# Doping and mobility from two weak-inversion currents

Take a silicon n-channel transistor with a uniformly doped p-type body. The source is tied to the body, and the drain current $I_D$ counts as positive into the drain. Two currents are to yield the acceptor density $N_A$ and the electron mobility $\mu$.

## The data

These values are made for the exercise and rounded as readings are.

| Gate-body voltage (V) | Drain current (A) |
|---|---|
| 0.2 | 1.78 × 10⁻¹² |
| 0.45 | 1.74 × 10⁻⁹ |

Each current has an independent relative standard uncertainty of 1 %, rounding included. The other inputs are held fixed:

- temperature 300 K and $V_{DS}$ = 50 mV
- width-to-length ratio $W/L$ = 100
- flat-band voltage $V_{FB}$ = −0.6 V
- oxide thickness 10 nm, with an assumed relative permittivity of 3.9
- assumed intrinsic density $n_i$ = 10¹⁰ cm⁻³
- relative permittivity of silicon 11.7 (compiled value, Ioffe Institute, 300 K)

## Step 1: one driving force

Let $\psi$ be the electrostatic potential relative to the neutral body, $V$ the electron quasi-Fermi potential relative to the body's Fermi potential, and $\phi_t=k_BT/q$. With Boltzmann statistics,

$$n=\frac{n_i^2}{N_A}\,e^{(\psi-V)/\phi_t}.$$

**Predict:** drift contains $d\psi/dy$ and diffusion contains $dn/dy$. Which gradient survives in their sum?

With the Einstein relation $D_n=\mu\phi_t$ and $y$ running from source to drain,

$$J_n=-q\mu n\frac{d\psi}{dy}+q\mu\phi_t\frac{dn}{dy}=-q\mu n\frac{dV}{dy}.$$

The gradual-channel approximation makes $V$ constant across the depth and Poisson's equation one-dimensional in depth. Integrating over depth and width gives $I_D=\mu W|Q_i|\,dV/dy$. Without recombination $I_D$ is the same at every $y$, so for constant $\mu$

$$I_D=\mu\frac WL\int_{V_{SB}}^{V_{DB}}|Q_i(V)|\,dV,\qquad |Q_i(V)|=\int_{\phi_t}^{\psi_s(V)}\frac{q\,n(\psi,V)}{E(\psi,V)}\,d\psi.$$

This is the Pao–Sah integral. Here $E=-d\psi/dx$, with $x$ pointing into the silicon, and $\psi_s$ is the surface potential. The lower limit lies above zero because $E\propto\psi$ near the neutral body, which would make the integral diverge logarithmically.

## Step 2: the field in weak inversion

Leave the electrons out of Poisson's equation for now, and set $u=\psi/\phi_t$. Acceptors and holes give

$$E^2=\frac{2qN_A\phi_t}{\varepsilon_s}\left(u-1+e^{-u}\right).$$

Drop $e^{-u}$ as well; Step 5 tests both omissions. With $w=\sqrt{\psi_s/\phi_t-1}$, the surface field is $E_s=w\sqrt{2qN_A\phi_t/\varepsilon_s}$.

**Predict:** does $\psi_s$ still depend on $V$?

It does not, since $V$ entered the field through the electrons. Gauss's law at the oxide, $V_{GB}=V_{FB}+\psi_s+\varepsilon_sE_s/C_{ox}$, becomes

$$w^2+gw+1=v,\qquad v=\frac{V_{GB}-V_{FB}}{\phi_t},\qquad g=\frac{1}{C_{ox}}\sqrt{\frac{2q\varepsilon_sN_A}{\phi_t}}.$$

Its positive root is $w=-g/2+\sqrt{g^2/4+v-1}$.

## Step 3: both integrals

Substituting $u=1+t^2$ in the charge integral gives

$$|Q_i(V)|=\frac{q n_i^2}{N_A}\sqrt{\frac{2\varepsilon_s\phi_t}{qN_A}}\;e\,D(w)\,e^{-V/\phi_t},\qquad D(w)=\int_0^w e^{t^2}dt,$$

where the isolated $e$ is the base of natural logarithms. With $V_{SB}=0$ and $V_{DB}=V_{DS}$, the integral over $V$ gives

$$I_D=\mu\frac WL\,\phi_t\left(1-e^{-V_{DS}/\phi_t}\right)\frac{q n_i^2}{N_A}\sqrt{\frac{2\varepsilon_s\phi_t}{qN_A}}\;e\,D(w).$$

## Step 4: invert

**Predict:** which combination of the two currents is free of $\mu$ and $n_i$?

Their ratio is:

$$\frac{I_2}{I_1}=\frac{D(w_2)}{D(w_1)}.$$

The right side depends on the unknown $g$ alone. To see whether the root is unique, define $\lambda(w)=D'(w)/D(w)=e^{w^2}/D(w)$. Differentiating the gate equation at fixed $v$ gives $dw/dg=-w/(2w+g)$, hence

$$A_i\equiv\frac{\partial\ln D(w_i)}{\partial g}=-\frac{\lambda(w_i)\,w_i}{2w_i+g}.$$

Search between $g=1$ and $g=6$. The smallest $w$ there is $w_1$ at $g=6$, where $\lambda<2w$. Since $\lambda'=\lambda(2w-\lambda)$, the slope of $\lambda$ would vanish at any meeting with the rising line $2w$, so $\lambda$ cannot reach that line from below. Thus $\lambda$ grows with $w$, and so does $|A|$. The ratio therefore falls as $g$ rises, and the interval holds one root:

$g$ = 3.28.

The definition of $g$ then yields the doping,

$$N_A=\frac{g^2C_{ox}^2\phi_t}{2q\varepsilon_s},$$

which is 1.00 × 10¹⁷ cm⁻³. Inserting $N_A$ and $I_1$ in the current formula gives $\mu$ = 500 cm²/(V s). Both are parameters of this model device, because they rest on the assumed inputs.

The logarithm of the model's current ratio falls throughout the search interval and meets the measured value, 6.89, only once, at $g$ = 3.28. The curve shows $\ln[D(w_2)/D(w_1)]$ against $g$, with the gate-body voltages fixed at 0.2 V and 0.45 V, the flat-band voltage at −0.6 V and the temperature at 300 K.

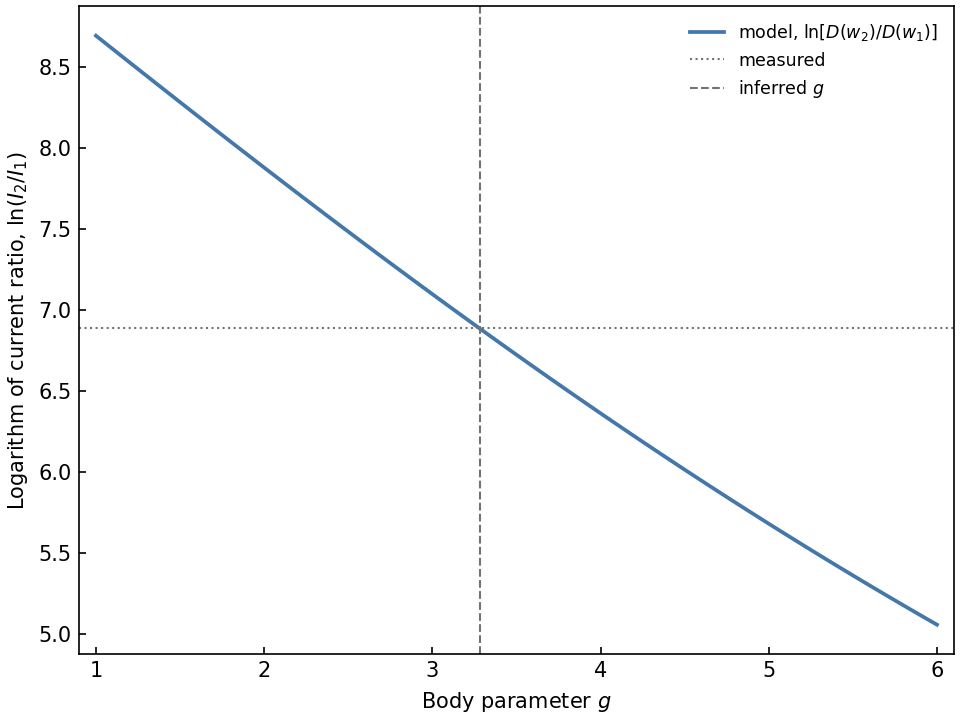

## Step 5: test the premises

The surface potentials are 0.455 V and 0.637 V. With $\phi_F=\phi_t\ln(N_A/n_i)$ = 0.417 V, both lie between $\phi_F$ and $2\phi_F$, the range called weak inversion here.

Now restore the holes and the electrons. At the source, where $V=0$, the bracket in $E^2$ becomes

$$u-1+e^{-u}+\left(\frac{n_i}{N_A}\right)^2\left(e^u-1\right).$$

Solving the gate equation again at the higher gate voltage and repeating the charge integral lowers the source charge by 0.013 %. This is less than the uncertainty of one current.

Moving the lower limit of the charge integral from $\phi_t$ to $2\phi_t$ removes a fraction 4.9 × 10⁻⁷ of the source charge at the lower gate voltage.

## Step 6: carry the errors through

Write $\delta_i=\delta I_i/I_i$ and $B=A_2-A_1$. Linearising the logarithm of the ratio gives

$$\delta g=\frac{\delta_2-\delta_1}{B},\qquad \frac{\delta N_A}{N_A}=\frac{2\,\delta g}{g}.$$

For independent errors of equal relative size $\sigma$,

$$\frac{\sigma_{N_A}}{N_A}=\frac{2\sqrt2\,\sigma}{g|B|}.$$

**Predict:** will the mobility be known better or worse than the doping?

The current formula makes $\mu$ proportional to $I_1N_A^{3/2}/D(w_1)$, and $N_A^{3/2}\propto g^3$. Therefore

$$\frac{\delta\mu}{\mu}=\delta_1+\left(\frac3g-A_1\right)\delta g=(1-M)\,\delta_1+M\,\delta_2,\qquad M=\frac{3/g-A_1}{B},$$

$$\frac{\sigma_\mu}{\mu}=\sigma\sqrt{(1-M)^2+M^2}.$$

Here $B$ = −0.748 and $M$ = −4.98. The results are:

| Parameter | Inferred value | Relative standard uncertainty |
|---|---|---|
| $N_A$ | 1.00 × 10¹⁷ cm⁻³ | 1.2 % |
| $\mu$ | 500 cm²/(V s) | 7.8 % |

The mobility is worse: its relative uncertainty is more than five times that of the doping. An error in $g$ shifts the surface potential, and $D(w_1)$ passes that shift on to $\mu$.

**Predict:** what happens if the ammeter's gain is wrong by the same small fraction in both readings?

Then $\delta_1=\delta_2$. The ratio is unchanged, so $g$ and $N_A$ keep their values. The two mobility coefficients sum to one, so $\mu$ changes by the same fraction as the currents.